# How the monohydride H₂ peak of Si(100) responds to a changed condition

A Si(100) wafer carries a monohydride layer, one H atom per surface Si atom. It is heated from 300 K at a constant rate $\beta$ of 2 K/s, and the H₂ signal peaks at $T_p$ = 800 K. One condition is then changed at a time:

1. The heating rate is raised tenfold.
2. The initial coverage is halved.
3. The desorption barrier is lowered by an assumed 0.1 eV.
4. The prefactor used to evaluate the peak is raised tenfold.
5. The wafer turns out to have been 10 K hotter than the thermometer said.

Which way does the peak temperature, or the barrier deduced from it, move in each case, and how far?

## Model and peak condition

Let $\theta$ be the fraction of surface Si atoms that carry H. The model assumes first-order loss,

$$r=-\frac{d\theta}{dt}=\nu\,\theta\,e^{-E/kT},\qquad T=T_0+\beta t,$$

with a barrier $E$ per desorption event and a prefactor $\nu$ that depend on neither $T$ nor $\theta$. Readsorption is left out, and the H₂ signal is taken as proportional to $r$. The prefactor is an assumed parameter, $\nu$ = 10¹⁵ per second, so the barriers below belong to the model.

Because $d\theta/dT=-(\nu/\beta)\,\theta\,e^{-E/kT}$, the logarithm of the rate has the slope

$$\frac{d\ln r}{dT}=\frac{E}{kT^2}-\frac{\nu}{\beta}e^{-E/kT}.$$

The first term falls with $T$ and the second grows, so the slope passes through zero at most once, from plus to minus. For a ramp that starts below this point, the zero is the peak:

$$\frac{E}{kT_p^2}=\frac{\nu}{\beta}e^{-E/kT_p}.$$

With $x=E/kT_p$ this becomes $x e^x=\nu T_p/\beta$. The Lambert function $W$ is defined by $W(y)e^{W(y)}=y$; for $y>0$ its real value is positive. Hence

$$E=kT_p\,W\!\left(\frac{\nu T_p}{\beta}\right)=kT_p\left[\ln\frac{\nu T_p}{\beta}-\ln x\right].$$

For the starting case, $x$ = 36.9 and $E$ = 2.55 eV.

Redhead's approximation replaces $\ln x$ by the constant 3.64. Here $\ln x$ = 3.61, and the approximation gives a barrier lower by 2.15 meV.

## Two directions of use

**Predicting a peak.** $E$ and $\nu$ are fixed and $T_p$ responds. Substituting $T_p=E/(kx)$ into the peak condition gives $x^2e^x=\nu E/(k\beta)$. Taking the square root and dividing by 2 yields

$$T_p=\frac{E}{2k\,W\!\left(\tfrac12\sqrt{\nu E/(k\beta)}\right)}.$$

The logarithmic form, $x+2\ln x=\ln[\nu E/(k\beta)]$, gives the small-change response

$$d\ln T_p=\frac{d\ln\beta-d\ln\nu}{x+2}+\frac{x+1}{x+2}\,d\ln E.$$

**Evaluating a peak.** $T_p$ is a reading and $E$ responds. From $x+\ln x=\ln(\nu T_p/\beta)$ and $E=kT_px$,

$$dE=kT_p\frac{x}{1+x}\,(d\ln\nu-d\ln\beta)+\frac{E}{T_p}\,\frac{x+2}{x+1}\,dT_p.$$

## Predict first

**1. Faster heating.** The layer spends less time at each temperature, so more of it survives to higher temperature and the peak moves up. If $E/kT_p^2$ stayed fixed, a tenfold $\beta$ would call for a tenfold rate constant $\nu e^{-E/kT_p}$. That takes a drop of $\ln 10$ in $x$, or a fractional temperature rise of about $\ln10/x$. But $E/kT_p^2$ falls as the peak moves up, so a smaller rise suffices. This is why the denominator is $x+2$.

**2. Half the coverage.** The rate equation is linear in $\theta$. Halving the initial coverage halves $\theta$ and $r$ at every temperature. The height and area of the peak halve, while its position stays put.

**3. Lower barrier.** Desorption starts earlier, so the peak moves down. At fixed $x$, $T_p$ would be proportional to $E$. The factor $(x+1)/(x+2)$ makes the fractional shift slightly smaller than that of the barrier.

**4. Larger prefactor in the evaluation.** The reading stays at 800 K. If the surface is credited with more attempts per second, a higher barrier is needed to hold the peak there. The deduced $E$ rises by nearly $kT_p\ln10$, reduced by the factor $x/(1+x)$.

**5. Hotter wafer.** A constant offset leaves $\beta$ unchanged and raises $T_p$. The layer survived to a higher temperature than recorded, so the deduced barrier rises. Its fractional rise slightly exceeds that of $T_p$, because $(x+2)/(x+1)$ is larger than 1.

## Then calculate

The small-change estimate uses the slope at the starting point. The full result comes from the Lambert-W formulas with the changed value inserted.

| Change | Held fixed | Response | Small-change estimate | Full result |
|---|---|---|---|---|
| 1. $\beta$ raised to 20 K/s | $E,\nu$ | $T_p$ rises | 47.3 K | 50.2 K |
| 2. Initial coverage halved | $E,\nu,\beta$ | $T_p$ unchanged | 0 K | 0 K |
| 3. $E$ lowered by 0.1 eV | $\nu,\beta$ | $T_p$ falls | 30.6 K | 30.6 K |
| 4. $\nu$ raised to an assumed 10¹⁶ per second | $T_p,\beta$ | deduced $E$ rises | 0.155 eV | 0.155 eV |
| 5. $T_p$ corrected by 10 K | $\nu,\beta$ | deduced $E$ rises | 0.0327 eV | 0.0327 eV |

In change 1 the full shift exceeds the estimate. The slope $dT_p/d\ln\beta=T_p/(x+2)$ grows along the way, since $T_p$ rises and $x=E/kT_p$ falls.

The desorption rate per kelvin, $r/\beta$, is plotted against temperature for the starting case and changes 1 to 3, all with $\nu$ = 10¹⁵ per second. Apart from the one condition changed, each curve has $\beta$ = 2 K/s, $E$ = 2.55 eV and an initial coverage of 1. Faster heating moves the peak up and a lower barrier moves it down, while half the coverage halves its height and leaves its position unchanged.

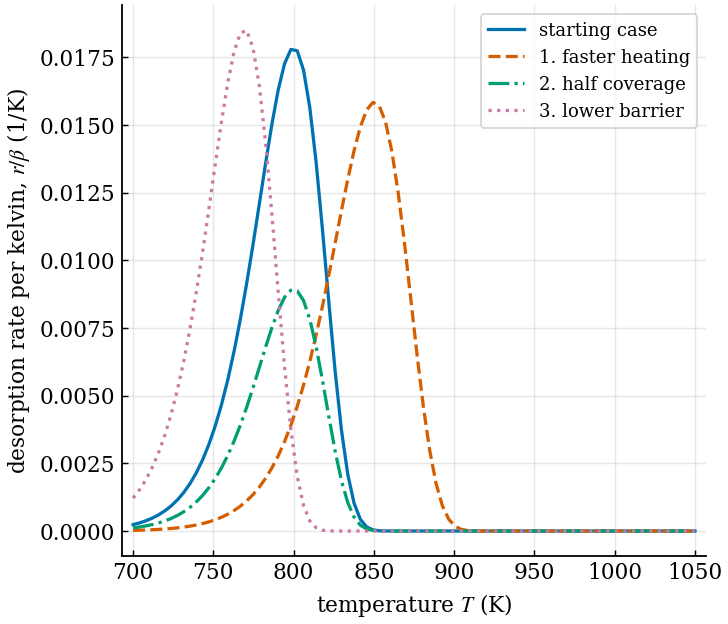

In change 4 the full shift also exceeds the estimate, since $x/(1+x)$ grows with $x$. It remains below $kT_p\ln10$ = 0.159 eV, because this fraction stays below 1. Redhead's constant removes the fraction and therefore gives the larger value $kT_p\ln10$ for the same change.

## The same parameter, a different question

Suppose the prefactor of the surface itself is ten times larger, while $E$ and $\beta$ stay fixed. Does the peak move up, as the deduced barrier did in change 4?

It moves down. More attempts per second empty the layer earlier. In the prediction formula $\nu$ and $\beta$ enter through their ratio, so a tenfold $\nu$ acts like a tenfold slower ramp. The full formula gives a fall of 44.7 K, to 755 K.

The two answers agree with each other. A larger $\nu$ pulls the peak down at fixed $E$; to keep the peak at its recorded temperature, $E$ must rise.

## What to carry into an evaluation

- State what is held fixed before assigning a sign to the response.
- When $\beta$ changes, insert the new $\beta$ together with the new $T_p$. The first-order evaluation then returns the same $E$ for the same $\nu$.
- In this model, a tenfold change in the assumed prefactor moves the deduced barrier more than the 10 K temperature correction does.
- Under the premises used here, a peak that shifts with initial coverage contradicts the model: either the loss is not first order with constant $E$ and $\nu$, or another premise fails.